# Response of the chemical potential on a steep band flank

Consider independent electrons at fixed number and volume, in a band that does not change with temperature, with $k_BT$ small compared with the distance from the Fermi level to the band edges. Heating shifts their chemical potential by an amount set by the shape of the density of states near the Fermi level, apart from a band-edge term that falls exponentially with that distance divided by $k_BT$. We derive the shift and then ask how it responds to changes of temperature, band shape and filling.

## The Sommerfeld expansion

Take independent electrons in equilibrium at fixed volume. Their density of states $g(\varepsilon)$ is counted per atom, includes both spins and does not depend on temperature. Write $\tau=k_BT$, $f=1/(e^{(\varepsilon-\mu)/\tau}+1)$, and $\Theta$ for the unit step. For a function $H(\varepsilon)$ define the thermal correction

$$J[H]=\int_{-\infty}^{\infty}H(\varepsilon)\,[f(\varepsilon)-\Theta(\mu-\varepsilon)]\,d\varepsilon .$$

If $H$ vanishes below a band bottom, this means $\int Hf\,d\varepsilon=\int^{\mu}H\,d\varepsilon+J[H]$.

First let $H$ be smooth, with each derivative bounded on the real line, and put $K(\varepsilon)=\int_\mu^\varepsilon H\,d\varepsilon'$. Integration by parts leaves no boundary terms, because $f-\Theta$ decays exponentially and $K$ vanishes at its jump. With $x=(\varepsilon-\mu)/\tau$,

$$J[H]=\int_{-\infty}^{\infty}K(\mu+\tau x)\,p(x)\,dx,\qquad p(x)=\frac{1}{4\cosh^2(x/2)} .$$

The weight $p$ is even and has unit area, so the odd powers in the Taylor expansion of $K$ drop out. For $x>0$ we have $p=\sum_{j\ge1}(-1)^{j+1}je^{-jx}$, and termwise integration gives, for $n\ge1$,

$$a_n\equiv\frac{1}{(2n)!}\int_{-\infty}^{\infty}x^{2n}p\,dx=2\sum_{j\ge1}\frac{(-1)^{j+1}}{j^{2n}}=(2-2^{2-2n})\,\zeta(2n).$$

In particular $a_1=\pi^2/6$ and $a_2=7\pi^4/360$. Taylor's theorem with remainder then yields

$$J[H]=\sum_{n=1}^{M}a_n\tau^{2n}H^{(2n-1)}(\mu)+R_M,\qquad |R_M|\le a_{M+1}\tau^{2M+2}\sup\left|H^{(2M+1)}\right| . \tag{1}$$

The bound makes the series asymptotic as $\tau\to0$; it does not assert convergence at fixed $\tau$.

Now admit a band edge at a distance $\Delta$ from $\mu$, beyond which $H$ differs from a smooth function by at most $h$. Since $|f-\Theta|\le e^{-|x|}$, the edge changes $J$ by at most $h\tau e^{-\Delta/\tau}$. A constant $H=h$ cut off below $\mu-\Delta$ shows that such a term does occur:

$$\int Hf\,d\varepsilon=h\Delta+h\tau\ln\left(1+e^{-\Delta/\tau}\right).$$

All derivatives of $H$ vanish at $\mu$, so the series misses the logarithm at every order.

## Fixed electron number

Let $E_F$ be the chemical potential at $T=0$, with $g$ smooth and positive around it, and put $\delta=\mu-E_F$. Conservation of the electron number requires

$$\int_{E_F}^{\mu}g\,d\varepsilon+J[g]=0. \tag{2}$$

Insert (1) and expand about $E_F$. Because $\delta$ is of order $\tau^2$,

$$g\delta+\tfrac12g'\delta^2+a_1\tau^2(g'+g''\delta)+a_2\tau^4g'''=O(\tau^6),$$

with $g$ and its derivatives taken at $E_F$. Write $L_k=g^{(k)}/g$ and $\delta=\delta_2+\delta_4+O(\tau^6)$. Matching powers of $\tau$ gives

$$\delta_2=-\frac{\pi^2}{6}\,\tau^2\,\frac{g'(E_F)}{g(E_F)},\qquad \delta_4=\tau^4\left[a_1^2\left(L_1L_2-\tfrac12L_1^3\right)-a_2L_3\right]. \tag{3}$$

The sign follows from counting. On a falling flank, heating at fixed $\mu$ empties more states below $\mu$ than it fills above. To leading order the deficit is $a_1\tau^2|g'|$ electrons per atom. Raising $\mu$ by $\delta$ supplies $g\delta$, which restores the number. The slope thus drives the shift, and the height of $g$ opposes it.

## The question

Consider a model contact metal in which the upper flank of a d-like band lies on a flat s-like background:

$$g(\varepsilon)=g_s+g_d\,s(\varepsilon),\qquad s(\varepsilon)=\frac{1}{1+e^{\varepsilon/w}},$$

for $\varepsilon>-D$, and $g=0$ below. The assumed parameters are $g_s$ = 0.3 eV⁻¹, $g_d$ = 3 eV⁻¹, $w$ = 0.15 eV and $D$ = 4 eV. All numerical results belong to this model. In the reference state $T$ = 300 K and $E_F=0$, the steepest point of the flank.

How does $\delta$ respond to each of the following changes, made one at a time?

- **A.** The temperature is doubled.
- **B.** The flank width $w$ is halved.
- **C.** The d-band height $g_d$ is doubled.
- **D.** The background is raised to 2.1 eV⁻¹, which doubles $g(E_F)$.
- **E.** Electrons are added to the rigid band until $\delta_2$ is largest.
- **F.** The flank is mirrored, $s(\varepsilon)\to s(-\varepsilon)$.

Except in E, the filling is chosen to keep $E_F=0$. In each case the electron number is then held fixed during heating.

## Prediction by reasoning

Put $r=g_s/g_d$ and let $s$ now stand for $s(E_F)$. Repeated use of $ds/d\varepsilon=-s(1-s)/w$ gives

$$L_1=-\frac{\Lambda}{w},\qquad L_2=\frac{\Lambda(1-2s)}{w^2},\qquad L_3=-\frac{\Lambda(1-6s+6s^2)}{w^3},\qquad \Lambda=\frac{s(1-s)}{r+s}.$$

Hence $\delta_2=a_1\tau^2\Lambda/w$ is positive. At the centre of the flank $s=1/2$ and $\Lambda=1/(2+4r)$. In the reference state the leading deficit of 0.00550 electrons per atom is made up by $\delta_2$ = 3.05 meV.

**A.** The thermal window is twice as wide, and the difference in $g$ across it is twice as large. The shift grows by a factor of 4.

**B.** The slope doubles while $g(E_F)$ stays the same. The shift doubles.

**C.** The slope doubles, but the d-band part of $g(E_F)$ doubles too. The shift grows by the factor $(1+2r)/(1+r)$ = 1.09, which tends to 1 as the background is removed.

**D.** The deficit is unchanged, and twice as many states are available to absorb it. The shift halves.

**E.** As $E_F$ moves up from the centre, $|g'|$ is at first stationary while $g$ falls, so the shift grows. Far above the flank $g'\to0$ and $g\to g_s$, so it tends to zero. The maximum between these limits follows from $d\Lambda/ds=0$, or $s^2+2rs-r=0$:

$$E_F=\frac w2\ln\left(1+\frac1r\right),\qquad \Lambda_{\max}=\left(\sqrt{1+r}-\sqrt r\right)^2 .$$

Reaching $E_F$ = 0.180 eV takes 0.247 added electrons per atom. There the slope is 0.712 times its reference value and $g$ is 0.553 times its reference value, so the shift grows by a factor of 1.29. The largest response lies above the steepest point.

The plot compares the leading shift $\delta_2$ with the slope $|g'(E_F)|$ and the height $g(E_F)$ as the filling varies, each divided by its reference value, at fixed temperature with $w$ = 0.15 eV and $r$ = 0.10. The slope is symmetric about the centre of the flank, but the height falls steadily, so the shift, which follows their quotient, peaks on the upper side at $E_F$ = 0.180 eV. Far from the flank on either side the shift vanishes with the slope.

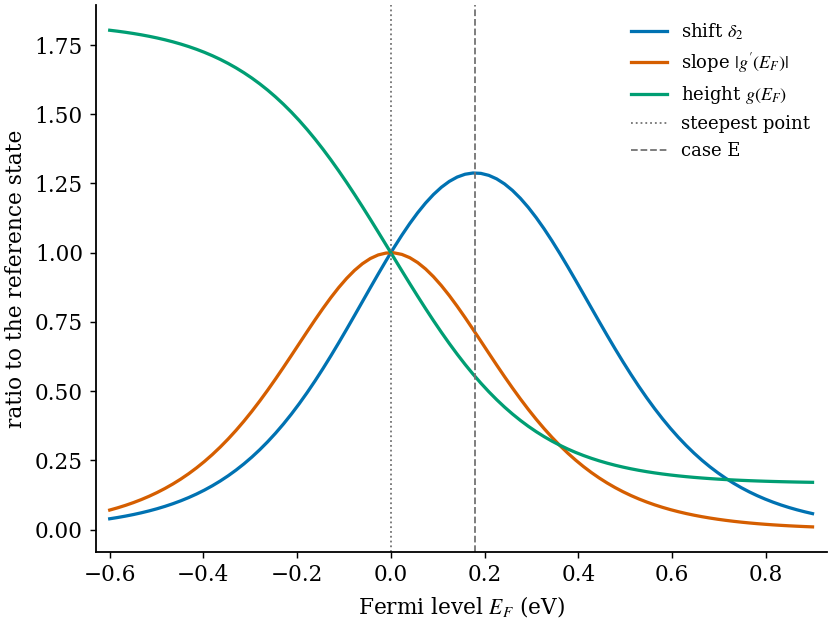

**F.** Mirroring exchanges electrons and holes, because $f(\mu+E)=1-f(\mu-E)$. The shift reverses its sign and keeps its magnitude.

The next order predicts how these estimates err. At the centre of the flank, (3) gives

$$\frac{\delta_4}{\delta_2}=-\frac{\pi^2}{120}\left(7-10\Lambda^2\right)\left(\frac{\tau}{w}\right)^2 . \tag{4}$$

Since $\Lambda<1/2$ there, the correction reduces the magnitude of the shift. Its relative size quadruples in A and B, so their factors should fall short of 4 and 2.

## Calculation

To check the predictions without expanding in $\tau$, continue the smooth $g$ below $-D$ and use its antiderivative $G$. Equation (2) becomes

$$\int_{-\infty}^{\infty}G(E_F+\delta+\tau x)\,p(x)\,dx=G(E_F),\qquad G(\varepsilon)=g_s\varepsilon-g_dw\ln\left(1+e^{-\varepsilon/w}\right). \tag{5}$$

For F the antiderivative is $g_s\varepsilon+g_dw\ln(1+e^{\varepsilon/w})$. The left side of (5) increases with $\delta$ at a rate of at least $g_s$, so the root is unique.

All the cases have $\mu>-w$ and $h\le g_s+2g_d$. The omitted band bottom therefore moves the root by at most $(g_s+2g_d)(\tau/g_s)e^{-(D-w)/\tau}$, which is 5.0 × 10⁻³³ eV at the higher temperature.

The table compares (3) with the numerical root of (5). Factors are relative to the reference state.

| Case | Predicted factor | $\delta_2$ (meV) | $\delta_2+\delta_4$ (meV) | Root $\delta$ (meV) | Calculated factor |
|---|---|---|---|---|---|
| Reference | 1 | 3.054 | 3.014 | 3.017 | 1 |
| A | 4 | 12.215 | 11.587 | 11.700 | 3.88 |
| B | 2 | 6.108 | 5.793 | 5.850 | 1.94 |
| C | 1.09 | 3.331 | 3.291 | 3.294 | 1.09 |
| D | 1/2 | 1.527 | 1.502 | 1.504 | 0.498 |
| E | 1.29 | 3.933 | 3.896 | 3.896 | 1.29 |
| F | −1 | -3.054 | -3.014 | -3.017 | −1 |

Every predicted sign is confirmed, and the factors for A and B fall short as (4) anticipated. The leading term exceeds the root by 1.2% in the reference state and by 4.4% in A and B. Including $\delta_4$ reduces the magnitudes of these errors to 0.076% and 0.96%.

Cases A and B share their relative errors because of a scaling property. Dividing (5) by $g_dw$ shows that $\delta/w$ is a function of $\tau/w$, $r$ and $E_F/w$. Doubling $T$ and halving $w$ produce the same three arguments, so $\delta_A=2\delta_B$. The expansion parameter on the flank is thus $k_BT/w$, while the depth of the band enters through the exponential edge term.

Finally, hold the vacuum level $\varepsilon_{\rm vac}$ fixed on the same energy scale. The work function $\varepsilon_{\rm vac}-\mu$ then changes by minus the change in $\delta$. Heating the model metal from 300 K to 600 K lowers its work function by 8.68 meV; with the flank mirrored, the same heating raises it by that amount.